# Postselected controlled-Z gate: why the success probability is 1/9

Two photons, six waveguides and three identical interferometers perform a controlled-Z (CZ) gate with success probability $1/9$, whatever the two-qubit input. This page derives the gate matrix in closed form, compares it with the general condition for an input-independent success probability, and works out the heater settings.

## Model and conventions

The circuit is a model silicon nitride mesh with thermal phase shifters. No material property enters the gate matrix. The premises are:

- the couplers are linear and lossless, and all paths outside the interferometers have equal optical phase;
- each qubit is one photon in two rails, and the two photons are indistinguishable apart from their rail;
- a run is accepted if one photon is found in the control rails and one in the target rails.

The waveguides are numbered from top to bottom.

| Mode | Role | Interferometer |
|---|---|---|
| 1 | empty at the input | upper |
| 2 | control, logical 1 | upper |
| 3 | control, logical 0 | central |
| 4 | target, logical 0 | central |
| 5 | target, logical 1 | lower |
| 6 | empty at the input | lower |

The inner rails carry logical 0. With this labelling the gate needs neither waveguide crossings nor extra phase shifters. The state $|01\rangle$ means control 0 and target 1, so its photons enter modes 3 and 5. The basis order is $|00\rangle,|01\rangle,|10\rangle,|11\rangle$.

Creation operators transform as $a_j^\dagger\to\sum_k U_{kj}a_k^\dagger$, where $j$ labels inputs and $k$ labels outputs.

## One interferometer

Each interferometer has two equal-splitting couplers with matrix

$$B=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix},$$

and a heater that adds a phase $\theta$ to the upper arm between them. Multiplying the three matrices gives

$$M(\theta)=B\begin{pmatrix}e^{i\theta}&0\\0&1\end{pmatrix}B
= g\begin{pmatrix}r&s\\ s&-r\end{pmatrix},$$

$$g=ie^{i\theta/2},\qquad r=\sin\frac{\theta}{2},\qquad s=\cos\frac{\theta}{2}.$$

A single photon keeps its rail with probability $x=r^2=\sin^2(\theta/2)$ and changes rail with probability $s^2=1-x$. The kept amplitude is $+gr$ in the upper port and $-gr$ in the lower port. This sign difference follows from unitarity of the real matrix that multiplies $g$: its columns must be orthogonal.

All three interferometers get the same $\theta$, so the six-mode matrix is block diagonal, $U=\mathbb 1_3\otimes M(\theta)$.

## The four accepted amplitudes

A photon can move only within its own interferometer. A logical 0 therefore cannot turn into a logical 1 of the same qubit, and the accepted operation $K$ is diagonal. Its entries follow one by one.

**Input $|01\rangle$.** The photons enter modes 3 and 5, which are both upper ports. They meet no common coupler. Acceptance requires both to stay, with amplitude $(gr)(gr)=g^2x$.

**Input $|10\rangle$.** The photons enter modes 2 and 4, which are both lower ports. The amplitude is $(-gr)(-gr)=g^2x$.

**Input $|11\rangle$.** The photons enter modes 2 and 5, one lower and one upper port. The amplitude is $(-gr)(gr)=-g^2x$.

**Input $|00\rangle$.** The photons enter modes 3 and 4 and meet in the central interferometer:

$$a_3^\dagger a_4^\dagger\to g^2(r a_3^\dagger+s a_4^\dagger)(s a_3^\dagger-r a_4^\dagger)$$

$$=g^2\left[rs\left(a_3^{\dagger2}-a_4^{\dagger2}\right)+(s^2-r^2)a_3^\dagger a_4^\dagger\right].$$

The accepted term has two contributions. Both photons stay, with amplitude $-g^2r^2$, or both change rail, with amplitude $g^2s^2$. The two final states are identical, so the amplitudes add to $g^2(1-2x)=g^2\cos\theta$.

With $g^2=-e^{i\theta}$ the result is

$$K(\theta)=-e^{i\theta}\,\mathrm{diag}(\cos\theta,\;x,\;x,\;-x),\qquad x=\frac{1-\cos\theta}{2}.$$

## The setting that makes a CZ gate

The first three entries become equal when $\cos\theta=(1-\cos\theta)/2$, which gives

$$\cos\theta_*=\frac13,\qquad x=\frac13.$$

The angle is 1.231 rad, or 70.53 degrees. At this setting

$$K=-\frac{e^{i\theta_*}}{3}\,\mathrm{diag}(1,1,1,-1)=-\frac{e^{i\theta_*}}{3}\,\mathrm{CZ}.$$

For any normalised input $|\psi\rangle$ the success probability is the squared norm of the accepted output:

$$p=\langle\psi|K^\dagger K|\psi\rangle=\frac19\langle\psi|\mathrm{CZ}^\dagger\mathrm{CZ}|\psi\rangle=\frac19.$$

This is 11.1 %. The overall phase $-e^{i\theta_*}$ is common to all inputs and drops out of every probability.

The success probability of each basis input is plotted against the phase $\theta$ common to all three interferometers, for indistinguishable photons and no loss. The two curves cross at $\theta_*$, where all four inputs succeed with probability 1/9. They meet again only at $\theta=\pi$, where every photon keeps its rail and the operation is a product of one-qubit gates.

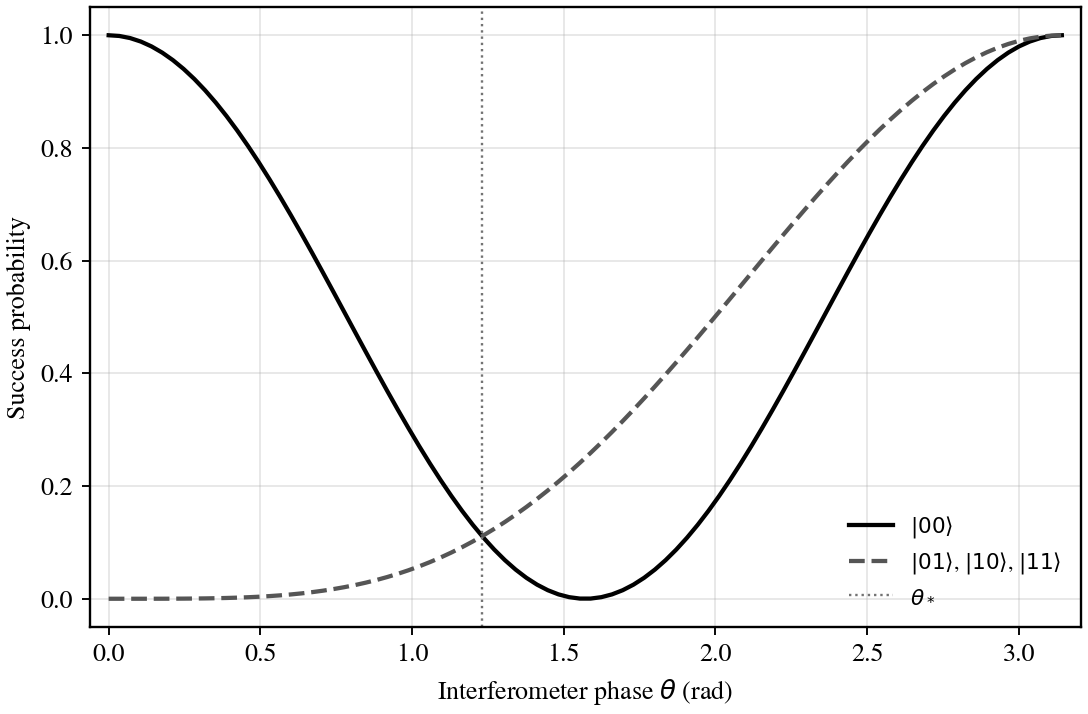

**Where the entangling action comes from.** Suppose the term in which both photons change rail were missing. The $|00\rangle$ entry would be $-g^2/3$ instead of $+g^2/3$, and the operation would be $-(g^2/3)\,\mathrm{diag}(1,-1,-1,1)=-(g^2/3)\,Z\otimes Z$, a product of one-qubit gates. The exchange term has amplitude $2g^2/3$. It flips the sign of one entry, keeps its magnitude, and turns the product gate into CZ.

**A check with a product input.** Let both qubits start in $(|0\rangle+|1\rangle)/\sqrt2$. The accepted state, normalised and without its overall phase, is

$$\frac12\left(|00\rangle+|01\rangle+|10\rangle-|11\rangle\right).$$

For a normalised pure state with coefficients $a,b,c,d$ in the basis order, the concurrence is $2|ad-bc|$. It is 0 for a product state and 1 for a maximally entangled one. Here it equals $2\left|-\frac14-\frac14\right|=1$.

## Where the other pairs go

The remaining probability is $8/9$ for each basis input, but the rejected events differ.

| Input | Accepted | Rejected events |
|---|---|---|
| $\lvert00\rangle$ | 1/9 | both photons in mode 3: 4/9; both in mode 4: 4/9 |
| $\lvert01\rangle$ | 1/9 | control photon changes rail, target photon stays: 2/9; control photon stays, target photon leaves to mode 6: 2/9; both change rail: 4/9 |
| $\lvert10\rangle$ | 1/9 | target photon changes rail, control photon stays: 2/9; target photon stays, control photon leaves to mode 1: 2/9; both change rail: 4/9 |
| $\lvert11\rangle$ | 1/9 | exactly one photon leaves to mode 1 or 6: 4/9; both leave: 4/9 |

In the first row, the factor $a_3^{\dagger2}$ creates a state of squared norm 2. The probability of two photons in mode 3 is therefore $2r^2s^2=2\cdot\frac13\cdot\frac23=\frac49$, and the same holds for mode 4.

Every rejected event leaves at least one qubit without exactly one photon. With two photons in the circuit and no dark counts, one click among the control rails and one among the target rails identify an accepted run. The detectors need not count photons. The click also absorbs the photon, so acceptance is known when the output is measured.

## Comparison with the general statement

Let $K$ be any operator that maps a two-qubit input to its unnormalised accepted output. The general statement has two parts.

1. **The success probability is the same number $p$ for all inputs if and only if $K^\dagger K=p\,\mathbb 1$.** If the probability is $p$ for every normalised $|\psi\rangle$, then $\langle\psi|(K^\dagger K-p\mathbb 1)|\psi\rangle=0$. Choosing eigenvectors of this Hermitian matrix shows that all its eigenvalues vanish, so the matrix is zero. The converse follows by inserting $K^\dagger K=p\mathbb 1$. For $p>0$, $K/\sqrt p$ is then unitary.
2. **If the accepted output is a fixed unitary gate $V$ applied to every input, the success probability cannot depend on the input.** In that case $K|\psi\rangle=\lambda(\psi)V|\psi\rangle$, so every vector is an eigenvector of $V^\dagger K$. A matrix with this property is a multiple of the identity. Hence $K=\lambda V$ and $p=|\lambda|^2$.

The six-mode model meets this condition with $V=\mathrm{CZ}$ and $|\lambda|=1/3$. As a numerical comparison, take the input with coefficients $(3,\,1+i,\,2,\,-1)/4$. Evolving it through all six modes and projecting on the accepted states gives a probability of 0.111111. The general statement with $p=1/9$ gives 0.111111.

The result extends to mixed inputs, since $\mathrm{Tr}(K\rho K^\dagger)=\frac19\mathrm{Tr}\rho=\frac19$. It also extends to qubits entangled with a system outside the chip, because $K^\dagger K\otimes\mathbb 1=\frac19\mathbb 1$.

### Could other couplers do better in this layout?

Let the central interferometer keep a photon with probability $x$, and let the upper and lower ones do so with probabilities $y_c$ and $y_t$. The magnitudes of the four entries are

$$|1-2x|,\qquad\sqrt{x y_t},\qquad\sqrt{x y_c},\qquad\sqrt{y_c y_t}.$$

An input-independent, non-zero success probability requires them to be equal and non-zero. The second and third give $y_c=y_t$. Comparing with the fourth gives $y_c=y_t=x$. The first then requires $|1-2x|=x$, with two solutions:

- $x=1$: every photon keeps its rail, $p=1$, and the operation is a product of one-qubit phase gates;
- $x=1/3$: the operation is CZ up to one-qubit phases, and $p=1/9$.

Within this layout, $1/9$ is therefore the success probability of every entangling gate that treats all inputs alike. Removing the two balancing interferometers means $y_c=y_t=1$, which forces $x=1$ and leaves no entangling gate.

## Programming the heaters

Assume that the phase is proportional to heater power, that it vanishes at zero power, and that heaters do not affect each other. Let the power for a phase of $\pi$ have the assumed value 0.2 W. The setting is then

$$P_*=P_\pi\frac{\theta_*}{\pi},$$

which is 0.0784 W per interferometer and 0.235 W for all three.

**Calibration with one beam.** Classical field amplitudes transform with the same matrix $M(\theta)$. Light sent into one port must therefore leave one third of its power in the same rail. This condition also has the solution $2\pi-\theta_*$, for which $s$ changes sign and $g$ takes another value. If the upper, central and lower interferometers have phase factors $g_c$, $g$ and $g_t$, the four amplitudes combine to

$$K=\frac13\left[\mathrm{diag}(g,g_c)\otimes\mathrm{diag}(g,g_t)\right]\mathrm{CZ}.$$

A choice of the other solution changes one-qubit phases and leaves the success probability at $1/9$.

**Common power error.** If all three phases are off by the same $\delta$, the closed form of $K(\theta)$ gives

$$p_{00}=\cos^2(\theta_*+\delta),\qquad p_{01}=p_{10}=p_{11}=\sin^4\frac{\theta_*+\delta}{2}.$$

To first order in $\delta$,

$$p_{00}=\frac19-\frac{4\sqrt2}{9}\delta,\qquad p_{01}=p_{10}=p_{11}=\frac19+\frac{2\sqrt2}{9}\delta.$$

For heater powers that are 2 % too high, the full expressions give:

| Input | Success probability |
|---|---|
| $\lvert00\rangle$ | 0.09611 |
| $\lvert01\rangle$, $\lvert10\rangle$ or $\lvert11\rangle$ | 0.1190 |
| the sample input above | 0.1061 |

An input with weight $w$ on $|00\rangle$ succeeds with probability $w\,p_{00}+(1-w)\,p_{11}$. The first-order error cancels at $w=1/3$, so the total success probability of such an input does not reveal the drift to this order. Comparing the success probabilities of $|00\rangle$ and $|11\rangle$ does reveal it.

## Photons that are not identical

Now let the control and target photons have internal states $|a\rangle$ and $|b\rangle$, for example different wave packets, with overlap $V_{ab}=|\langle a|b\rangle|^2$. The detectors do not resolve these states. For input $|00\rangle$ at $x=1/3$, the accepted internal state is, up to the phase factor $g^2$,

$$-\frac13|a\rangle|b\rangle+\frac23|b\rangle|a\rangle,$$

where the first factor belongs to the control rail. Its squared norm is

$$p_{00}=\frac19+\frac49-\frac49V_{ab}=\frac{5-4V_{ab}}{9}.$$

The other three basis inputs keep $p=1/9$, since their photons meet no common coupler. For an assumed overlap of 0.95, the model gives $p_{00}$ = 0.1333. At $x=1/3$, distinguishable photons thus raise the success probability for $|00\rangle$ above $1/9$.

The general statement still applies here. Each orthogonal internal outcome has its own operator $K_m$. If every accepted output were the same unitary gate applied to the input, each $K_m$ would be a multiple of that gate and the summed probability would be input-independent. Unequal probabilities therefore rule out a unitary gate.

## From probability to count rate

Let every rail have the same total transmission $\eta$, including detection. Each photon amplitude gains a factor $\sqrt\eta$, so $K$ gains $\eta$ and the success probability becomes $\eta^2/9$. A lost photon cannot mimic an accepted run, because one remaining photon cannot produce two clicks.

For 20000 photon pairs per second at the input and an assumed $\eta$ of 0.5, the accepted rate is

$$R_{\mathrm{acc}}=\frac{\eta^2}{9}R_{\mathrm{pair}},$$

or 556 per second. With identical photons and correctly set interferometers, this rate is the same for every two-qubit input.